# Two limits of grain-boundary resistivity, read backwards from data

**The line under comment.** *With $\alpha=\dfrac{\lambda}{D}\dfrac{R}{1-R}$, the Mayadas-Shatzkes law reads*

$$\frac{\rho_0}{\rho}=1-\frac{3\alpha}{2}+3\alpha^2-3\alpha^3\ln\!\left(1+\frac1\alpha\right),$$

*so that $\rho/\rho_0=1+\tfrac32\alpha-\tfrac34\alpha^2+\dots$ for coarse grains and $\rho/\rho_0=\tfrac43\alpha+\tfrac{16}{15}+\dots$ for fine grains.*

Here $\rho$ is the film resistivity, $\rho_0$ and $\lambda$ are the resistivity and mean free path inside a grain, $D$ is the grain size, and $R$ is the reflection parameter, with $0<R<1$.

## Comment 1. The problem to be solved

Two copper films are held at 20 K. They share the same $\rho_0$, $\lambda$ and $R$ and differ in grain size. The readings below are made up for this exercise and rounded as data are.

| Film | $D$ (nm) | $\rho$ (nΩ m) |
|---|---|---|
| A | 40 | 11.9 |
| B | 2000 | 2.22 |

Each resistivity has a relative standard error of 1 %, each grain size one of 5 %, and the four errors are independent. Wanted are $\rho_0$, $\lambda$ and $R$, with their errors.

Two readings cannot fix three unknowns, so one relation must come from the model. For free electrons of density $n$, with $\rho_0=m v_F/(ne^2\lambda)$ and $k_F=(3\pi^2n)^{1/3}$,

$$K\equiv\rho_0\lambda=\frac{\hbar k_F}{ne^2}.$$

An assumed density of 8 × 10²² cm⁻³ gives $K$ = 685 Ω nm². The inferred $\lambda$ and $R$ therefore belong to this model of the film.

## Comment 2. "The law reads": where the logarithm comes from

The premises are a spherical Fermi surface, one relaxation time $\tau$ inside the grains, and film surfaces that reflect specularly. Let $u$ be the magnitude of the cosine between the electron velocity and the field. In the model, boundaries normal to the field raise the relaxation rate from $1/\tau$ to $(1+\alpha/u)/\tau$. Boundaries parallel to the field reflect specularly and leave the velocity component along the field unchanged.

The current carries a factor $u^2$: one $u$ from the force along the velocity and one from the velocity component along the field. Define the normalised average

$$\langle h\rangle=3\int_0^1u^2h(u)\,du .$$

Write $f(\alpha)=\rho/\rho_0$ and $g=1/f$. Then

$$g(\alpha)=\left\langle\frac{1}{1+\alpha/u}\right\rangle=3\int_0^1\frac{u^3}{u+\alpha}\,du .$$

Polynomial division, $u^3/(u+\alpha)=u^2-\alpha u+\alpha^2-\alpha^3/(u+\alpha)$, and integration give the quoted law.

The average is taken on the Fermi sphere, which is the leading order in $k_BT/E_F$. For the assumed density and the free-electron mass this ratio is 2.5 × 10⁻⁴.

## Comment 3. "For coarse grains": the series contains a logarithm

Expanding the integrand in $\alpha/u$ produces the averages $\langle1/u\rangle=\tfrac32$ and $\langle1/u^2\rangle=3$. The next one, $\langle1/u^3\rangle$, diverges at $u=0$, and the closed form replaces it by a logarithm. Inverting $g$ gives

$$f=1+\frac32\alpha+\left(\frac94-3\right)\alpha^2+3\alpha^3\ln\frac1\alpha+O(\alpha^3).$$

The bracket equals $-\tfrac34$. Its part $\tfrac94$ is the square of the first-order term and arises when the conductivity is inverted into a resistivity.

## Comment 4. "For fine grains": the intercept is not $\rho_0$

For $\alpha>1$ the integrand can be expanded in $u/\alpha$. With $\langle u\rangle=\tfrac34$ and $\langle u^2\rangle=\tfrac35$,

$$g=\frac{3}{4\alpha}-\frac{3}{5\alpha^2}+O(\alpha^{-3}),\qquad
f=\frac{4\alpha}{3}\left[1+\frac{4}{5\alpha}+O(\alpha^{-2})\right]=\frac43\alpha+\frac{16}{15}+O(\alpha^{-1}).$$

Now introduce the boundary strength $s=\rho_0\lambda R/(1-R)$, so that $\alpha=s/(\rho_0D)$. The two limits become

$$\rho\simeq\rho_0+\frac{3s}{2D}\quad\text{(coarse)},\qquad
\rho\simeq\frac{16}{15}\rho_0+\frac{4s}{3D}\quad\text{(fine)}.$$

The fine-grain asymptote, extended to $1/D=0$, meets the axis at $\tfrac{16}{15}\rho_0$.

## Comment 5. The coefficient of $1/D$ falls steadily

At fixed $\rho_0$ and $s$, the slope is $\partial\rho/\partial(1/D)=s\,f'(\alpha)$. Its limits are $\tfrac32s$ and $\tfrac43s$. To see what happens between them, differentiate $f=1/g$ twice:

$$f''=\frac{2g'^2-g\,g''}{g^3},\qquad g'=-\left\langle\frac{u}{(u+\alpha)^2}\right\rangle,\qquad g''=2\left\langle\frac{u}{(u+\alpha)^3}\right\rangle .$$

The Cauchy-Schwarz inequality gives $g'^2<g\,g''/2$, because $u/(u+\alpha)^2$ is the geometric mean of $u/(u+\alpha)$ and $u/(u+\alpha)^3$, and these two are not proportional. Hence $f''<0$, and the slope decreases at every $\alpha>0$.

This already brackets $s$. The chord through the two data points,

$$C=\frac{\rho_A-\rho_B}{1/D_A-1/D_B},$$

has a slope between the two limits, so $\tfrac23C<s<\tfrac34C$. The readings give a range from 263 to 296 Ω nm².

## Comment 6. One identity serves both the solution and its errors

Let $\varepsilon(\alpha)=d\ln f/d\ln\alpha$. The substitution $u=\alpha t$ turns the integral into

$$g=3\alpha^3\int_0^{1/\alpha}\frac{t^3}{1+t}\,dt .$$

Differentiating the prefactor and the upper limit gives $\alpha g'=3g-3/(1+\alpha)$. Since $\varepsilon=-\alpha g'/g$,

$$\varepsilon(\alpha)=\frac{3f(\alpha)}{1+\alpha}-3 .$$

The sensitivity thus follows from $f$ without a further derivative. It also increases with $\alpha$. To show this, write

$$\frac{1+\alpha}{f}=3\int_0^1u^3\,\frac{1+\alpha}{u+\alpha}\,du .$$

The fraction in the integrand has the derivative $-(1-u)/(u+\alpha)^2$, which is negative for $u<1$. So $f/(1+\alpha)$ rises, and the two limits of $f$ show that $\varepsilon$ climbs from 0 to 1.

## Comment 7. Solving for the parameters

Put $\kappa=D_A/D_B<1$. Then $\alpha_B=\kappa\alpha_A$, and $\rho_0$ cancels from the ratio of the readings:

$$\frac{\rho_A}{\rho_B}=\frac{f(\alpha_A)}{f(\kappa\alpha_A)} .$$

The logarithmic derivative of the right side with respect to $\alpha_A$ has the sign of $\varepsilon(\alpha_A)-\varepsilon(\kappa\alpha_A)$, which is positive. The right side therefore rises from 1 to $1/\kappa$. A measured ratio between these bounds has one solution. Here the ratio is 5.36 and the upper bound is 50.

The root is $\alpha_A$ = 3.66, hence $\alpha_B$ = 0.0732. The remaining steps are explicit:

1. $\rho_0=\rho_A/f(\alpha_A)$ = 2.01 nΩ m.
2. $s=\alpha_A\rho_0D_A$ = 293 Ω nm², inside the bracket of Comment 5.
3. $\lambda=K/\rho_0$ = 341 nm.
4. $R/(1-R)=s/K$, so $R=s/(s+K)$ = 0.300.

The two asymptotes give a check by hand. Film A has $\alpha>1$ and film B has $\alpha<1$, so assign the fine-grain line to A and the coarse-grain line to B. Eliminating $\rho_0$ yields

$$s\simeq\frac{\rho_A-\tfrac{16}{15}\rho_B}{\dfrac{4}{3D_A}-\dfrac{8}{5D_B}},\qquad \rho_0\simeq\rho_B-\frac{3s}{2D_B}.$$

These give $s$ = 293 Ω nm² and $\rho_0$ = 2.00 nΩ m. Both agree with the root of the full law within 1 %.

The grain size $D$ is varied at fixed $\rho_0$ = 2.01 nΩ m and $s$ = 293 Ω nm², and the curves show by how much the resistivity from each asymptote exceeds that of the full law. They cross at $\alpha=\tfrac25$, here $D$ = 366 nm, with the fine-grain line closer to the full law below this size and the coarse-grain line closer above it. Films A and B lie on opposite sides of the crossing, each where its assigned line is off by less than 1 %.

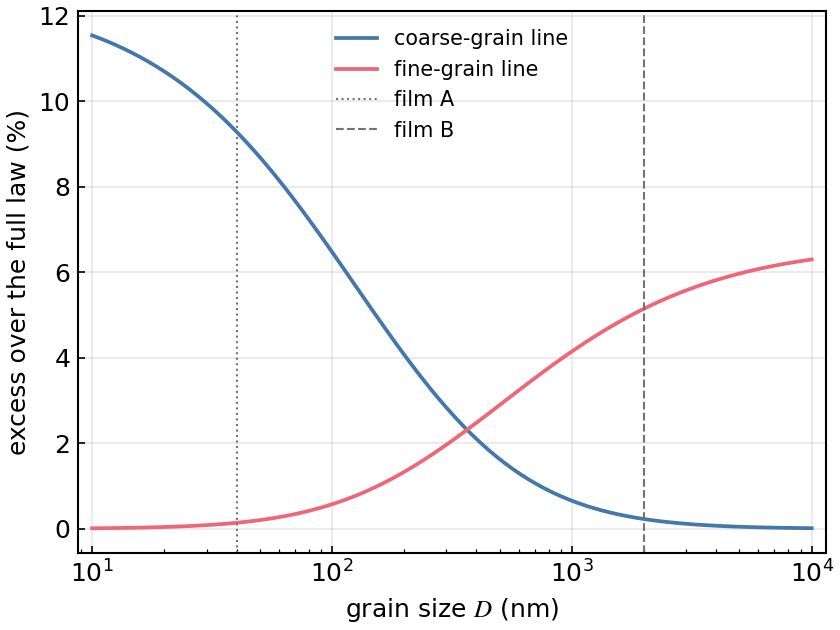

## Comment 8. How errors in the data carry through

Write $\varepsilon_A=\varepsilon(\alpha_A)$ and $\varepsilon_B=\varepsilon(\alpha_B)$. Since $\rho_i=\rho_0f\big(s/(\rho_0D_i)\big)$, small changes obey

$$\delta\ln\rho_i=(1-\varepsilon_i)\,\delta\ln\rho_0+\varepsilon_i\,(\delta\ln s-\delta\ln D_i).$$

Collect the data errors of each film in $y_i=\delta\ln\rho_i+\varepsilon_i\,\delta\ln D_i$. The two linear equations then give

$$\delta\ln\rho_0=\frac{\varepsilon_Ay_B-\varepsilon_By_A}{\varepsilon_A-\varepsilon_B},\qquad
\delta\ln s=\frac{(1-\varepsilon_B)y_A-(1-\varepsilon_A)y_B}{\varepsilon_A-\varepsilon_B}.$$

The limits give these formulas their meaning. For $\varepsilon_A\to1$ and $\varepsilon_B\to0$ they reduce to $\delta\ln\rho_0=y_B$ and $\delta\ln s=y_A$: the coarse film fixes $\rho_0$ and the fine film fixes $s$. If both films lie in the same limit, $\varepsilon_A-\varepsilon_B$ tends to zero and the linear system becomes singular.

For the present films $\varepsilon_A$ = 0.823 and $\varepsilon_B$ = 0.0952. Independent errors add in squares, with

$$\sigma^2(y_i)=\sigma^2(\ln\rho_i)+\varepsilon_i^2\,\sigma^2(\ln D_i).$$

The relative standard errors are 1.4 % for $\rho_0$ and 5.3 % for $s$. The grain size of film A alone supplies 94 % of the variance of $\ln s$.

From $R=s/(s+K)$ follows

$$\delta R=R(1-R)\,(\delta\ln s-\delta\ln K),\qquad \delta\ln K=-\frac23\,\delta\ln n .$$

At fixed $n$ the standard error of $R$ is 0.011. An assumed density higher by 10 % would raise $R$ by 0.014 to first order. This shift is common to both films, so it is kept apart from the data error.

## Comment 9. What one straight line would have returned

Suppose the coarse-grain coefficient $\tfrac32$ is applied to both films. The boundary strength is then read as $\tfrac23C$, the lower end of the bracket, and the reflection parameter becomes 0.278 instead of 0.300. The deficit in $s$ is 10 %, which exceeds its standard error from the data. The sign follows from Comment 5: the chord is less steep than $\tfrac32s$.

**Inferred values, for the assumed electron density:**

| Parameter | Value | Standard error from the data |
|---|---|---|
| $\rho_0$ (nΩ m) | 2.01 | 0.027 |
| $\lambda$ (nm) | 341 | 4.7 |
| $R$ | 0.300 | 0.011 |

The error of $\lambda$ uses $\delta\ln\lambda=-\delta\ln\rho_0$ at fixed $n$.